# Separating barrier curvature from gate control in a short germanium transistor

A p-channel germanium transistor has a gate length of 12 nm and a hole mass of 0.08 $m_0$ along the channel. Its subthreshold swing and current are given at 10 K and at 300 K. From these values we infer how sharply the barrier is curved, how strongly the gate moves it, and how high it stands at each reading.

## The data

The following values are made for the exercise and rounded as data are. The errors are standard errors, taken as independent. The temperatures, gate length and mass are taken as free of error.

| Quantity | Cold reading | Hot reading |
|---|---|---|
| Temperature (K) | 10 | 300 |
| Swing (mV per decade) | 41.5 ± 0.5 | 66.0 ± 1.0 |
| Current at which the swing is read (nA) | 1.00 ± 0.05 | 3.00 ± 0.15 |

Subscripts $c$ and $h$ denote the cold and hot readings. The swing is the positive quantity $S=|dV_G/d\log_{10}I|$, where $V_G$ is the gate voltage and $I$ the magnitude of the drain current.

## The model

Count hole energy as positive when a hole moves deeper into the valence band. Let $\varepsilon$ be the hole energy measured from the barrier top, and let $\Delta$ be the height of that top above the source Fermi level. Near its top the barrier is

$$V(x)=-\tfrac12 m^*\omega^2x^2 ,$$

with $x$ measured from the centre of the gate, $m^*$ the hole mass and $\omega$ the curvature frequency. The premises are:

- Transport is ballistic and coherent, through one subband with an assumed degeneracy $g=$ 2.
- The parabola covers the tunnelling path.
- Holes injected from the drain contribute no current, and no other leakage path exists.
- The gate shifts the barrier rigidly, with $|d\Delta/dV_G|=q/n$. Here $q$ is the elementary charge and $n$ is the body factor.
- $\omega$ and $n$ are the same at both temperatures and both gate voltages.

For an inverted parabola with constant mass, the Kemble transmission formula is

$$D(\varepsilon)=\frac{1}{1+e^{-2\pi\varepsilon/\hbar\omega}}=\frac{1}{1+e^{-\varepsilon/kT_0}},\qquad T_0=\frac{\hbar\omega}{2\pi k}.$$

The tunnelling barrier thus acts through a temperature $T_0$. The Landauer current is

$$I=\frac{gq}{h}J,\qquad J(\Delta)=\int_{-\infty}^{\infty}\frac{d\varepsilon}{\left(1+e^{(\varepsilon+\Delta)/kT}\right)\left(1+e^{-\varepsilon/kT_0}\right)}.$$

## Two deep-subthreshold limits

**Above $T_0$.** Multiply $J$ by $e^{\Delta/kT}$. As $\Delta$ grows, the Fermi factor times this exponential rises monotonically to $e^{-\varepsilon/kT}$, so the limit may be taken inside the integral:

$$e^{\Delta/kT}J\to\int_{-\infty}^{\infty}\frac{e^{-\varepsilon/kT}}{1+e^{-\varepsilon/kT_0}}\,d\varepsilon .$$

This converges at the lower end because $T>T_0$. With $z=e^{\varepsilon/kT_0}$ and $u=T_0/T$ it becomes

$$kT_0\int_0^\infty\frac{z^{-u}}{1+z}\,dz=\frac{\pi kT_0}{\sin\pi u}.$$

Purely thermionic transport has $D=0$ below the top and $D=1$ above it, which gives $kT$ for the same integral. Tunnelling therefore multiplies the thermionic current by

$$F(u)=\frac{\pi u}{\sin\pi u},\qquad u=\frac{T_0}{T},$$

and the hot current is

$$I_h=\frac{gq}{h}\,kT_h\,F(T_0/T_h)\,e^{-\Delta_h/kT_h}.$$

**Below $T_0$.** Substitute $\varepsilon=-\Delta-\varepsilon'$ in $J$. The two factors exchange roles, so $J$ is unchanged when $T$ and $T_0$ are swapped. The cold current follows at once:

$$I_c=\frac{gq}{h}\,kT_0\,F(T_c/T_0)\,e^{-\Delta_c/kT_0}.$$

**At $T=T_0$.** The integral is $J=\Delta/(e^{\Delta/kT}-1)$, whose logarithmic slope also tends to $-1/kT$.

The same monotone limits apply to $-dJ/d\Delta$. Since $S=(n\ln10/q)\,/\,|d\ln I/d\Delta|$, the deep-subthreshold swing is

$$S(T)=\frac{n\ln10}{q}\,k\max(T,T_0).$$

Below $T_0$ it stays at the source-to-drain tunnelling floor

$$S_{\text{floor}}=n\ln10\,\frac{\hbar\omega}{2\pi q}.$$

## Which side of the floor is each reading on?

The ratio $S_c/S_h$ decides this before any parameter is known:

- If $T_0\le T_c$, both readings are thermal and the ratio is $T_c/T_h$.
- If $T_0\ge T_h$, both readings lie on the floor and the ratio is 1.
- If $T_c<T_0<T_h$, the ratio is $T_0/T_h$, between these two values.

Here $T_c/T_h$ is 0.0333 and the measured ratio is 0.629. The third case applies. A thermal swing scaled from the hot reading would be 2.2 mV per decade at 10 K, far below the cold reading.

## Inverting the swings

The hot swing fixes the body factor, and the ratio fixes the curvature:

$$n=\frac{qS_h}{\ln10\,kT_h},\qquad T_0=T_h\frac{S_c}{S_h},\qquad \hbar\omega=2\pi kT_0 .$$

The hole mass does not enter these three formulas. The cold swing alone would give the product $nT_0$ and could not separate a sharp barrier from weak gate control.

Write $r_c=\sigma_{S_c}/S_c$ and $r_h=\sigma_{S_h}/S_h$ for the relative errors. Taking logarithms and differentiating gives

$$d\ln n=d\ln S_h,\qquad d\ln T_0=d\ln S_c-d\ln S_h .$$

To first order in independent errors,

$$\frac{\sigma_n}{n}=r_h,\qquad r_T\equiv\frac{\sigma_{T_0}}{T_0}=\sqrt{r_c^2+r_h^2}.$$

The inferred values are

- $n=$ 1.109 ± 0.017,
- $T_0=$ 188.6 ± 3.7 K,
- $\hbar\omega=$ 102.1 ± 2.0 meV, or $\omega=$ 1.55 × 10¹⁴ s⁻¹.

The errors of $n$ and $T_0$ are linked, because a high reading of $S_h$ raises $n$ and lowers $T_0$. Their correlation coefficient is

$$\rho=-\frac{r_h}{\sqrt{r_c^2+r_h^2}},$$

which is -0.78 here. Dropping this correlation would overstate the error of the floor: in the product $nT_0$ the hot error cancels, and the relative error returns to $r_c$.

The hot swing contributes the larger part of the variance of $T_0$. Halving its error would reduce $r_T$ from 1.9 percent to 1.4 percent.

## Inverting the currents

With $T_0$ known, the two current formulas give the barrier heights:

$$\Delta_c=kT_0\ln\frac{gq\,kT_0\,F(T_c/T_0)}{hI_c},\qquad
\Delta_h=kT_h\ln\frac{gq\,kT_h\,F(T_0/T_h)}{hI_h}.$$

For the errors we need the logarithmic derivative of the tunnelling factor:

$$\frac{d\ln F}{d\ln u}=1-\pi u\cot\pi u .$$

Set $x_c=\pi T_c/T_0$ and $x_h=\pi T_0/T_h$. In the cold formula $T_0$ appears as a prefactor, inside the logarithm and in the denominator of $u$. Collecting the three contributions,

$$A_c\equiv\frac{\partial\Delta_c}{\partial\ln T_0}=\Delta_c+kT_0\,x_c\cot x_c .$$

In the hot formula $T_0$ appears in $F$ alone:

$$A_h\equiv\frac{\partial\Delta_h}{\partial\ln T_0}=kT_h(1-x_h\cot x_h).$$

The derivatives with respect to $\ln I$ are $-B_c=-kT_0$ and $-B_h=-kT_h$. For either reading, with $r_I=\sigma_I/I$,

$$\sigma_\Delta^2=A^2r_T^2+B^2r_I^2 .$$

The tunnelling factor at 300 K is $F=$ 2.15 ± 0.08. Its relative error is $|1-x_h\cot x_h|\,r_T$, larger than $r_T$ itself. Leaving $F$ out would place the hot barrier too low by $kT_h\ln F=$ 19.8 meV.

The mass now enters through the distance between the two points where the barrier crosses the source Fermi level. Setting $\tfrac12m^*\omega^2(\ell/2)^2=\Delta$ gives

$$\ell=\frac{2}{\omega}\sqrt{\frac{2\Delta}{m^*}} .$$

Since $\ln\ell$ contains $\tfrac12\ln\Delta-\ln T_0$, the shared error of $T_0$ must be combined before squaring:

$$\left(\frac{\sigma_\ell}{\ell}\right)^2=\left(\frac{A}{2\Delta}-1\right)^2r_T^2+\left(\frac{B}{2\Delta}\right)^2r_I^2 .$$

| Inferred quantity | Cold reading | Hot reading |
|---|---|---|
| Barrier height $\Delta$ (meV) | 116.1 ± 2.7 | 187.9 ± 1.6 |
| Crossing distance $\ell$ (nm) | 9.21 ± 0.08 | 11.72 ± 0.20 |

These heights and distances rest on the assumed degeneracy. Both distances, with their standard errors added, are shorter than the gate, so a parabola centred under the gate can hold both tunnelling paths.

## Closing the loop

The inversion used deep-subthreshold limits, whereas the readings have finite barriers. We therefore put the inferred parameters back into the full integral $J(\Delta)$ and calculate the swing from

$$S=\frac{n\ln10}{q}\,\frac{J}{-dJ/d\Delta}.$$

| Swing (mV per decade) | Given | Full integral |
|---|---|---|
| Cold | 41.5 ± 0.5 | 41.52 |
| Hot | 66.0 ± 1.0 | 66.78 |

Both calculated swings agree with the data within the standard errors. The hot one exceeds its limiting value by a fraction $b$ of 1.2 percent. This is a shift of known sign, not a random error. Dividing the hot reading by $1+b$ before inversion would raise $T_0$ by 2.2 K and lower $n$ by 0.013. Each shift is smaller than the corresponding standard error.

Under the stated premises, the two swings determine the body factor and the barrier curvature, and the two currents then determine the barrier heights. Cooling this model device below $T_0$ leaves its deep-subthreshold swing at the floor. Lowering that floor requires a smaller $n\omega$.

The deep-subthreshold swing is flat up to $T_0$ and then rises in proportion to temperature, whereas the thermal swing alone would fall to zero on cooling. Both are plotted against temperature with the inferred $n=$ 1.109 and $T_0=$ 188.6 K held fixed. The two given readings lie on the limiting curve by construction, one on the floor and one on the thermal branch.

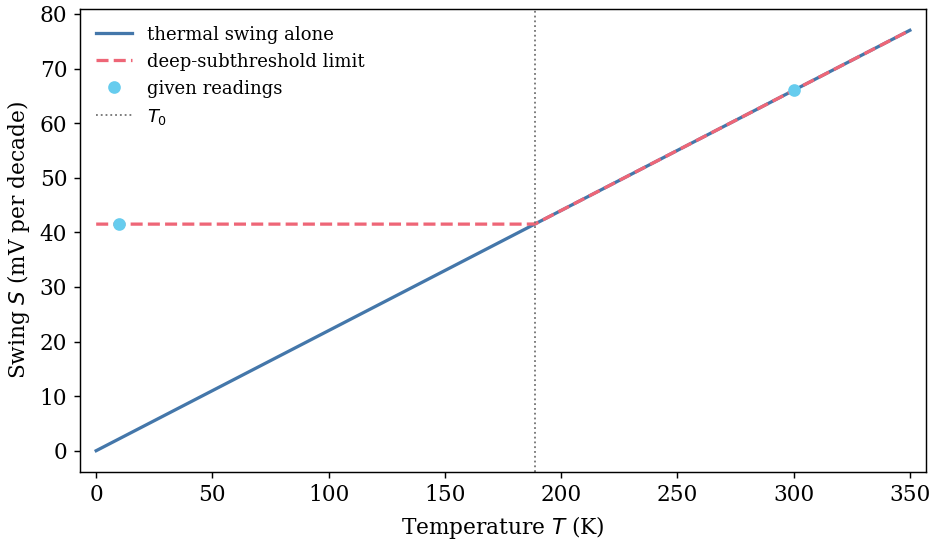

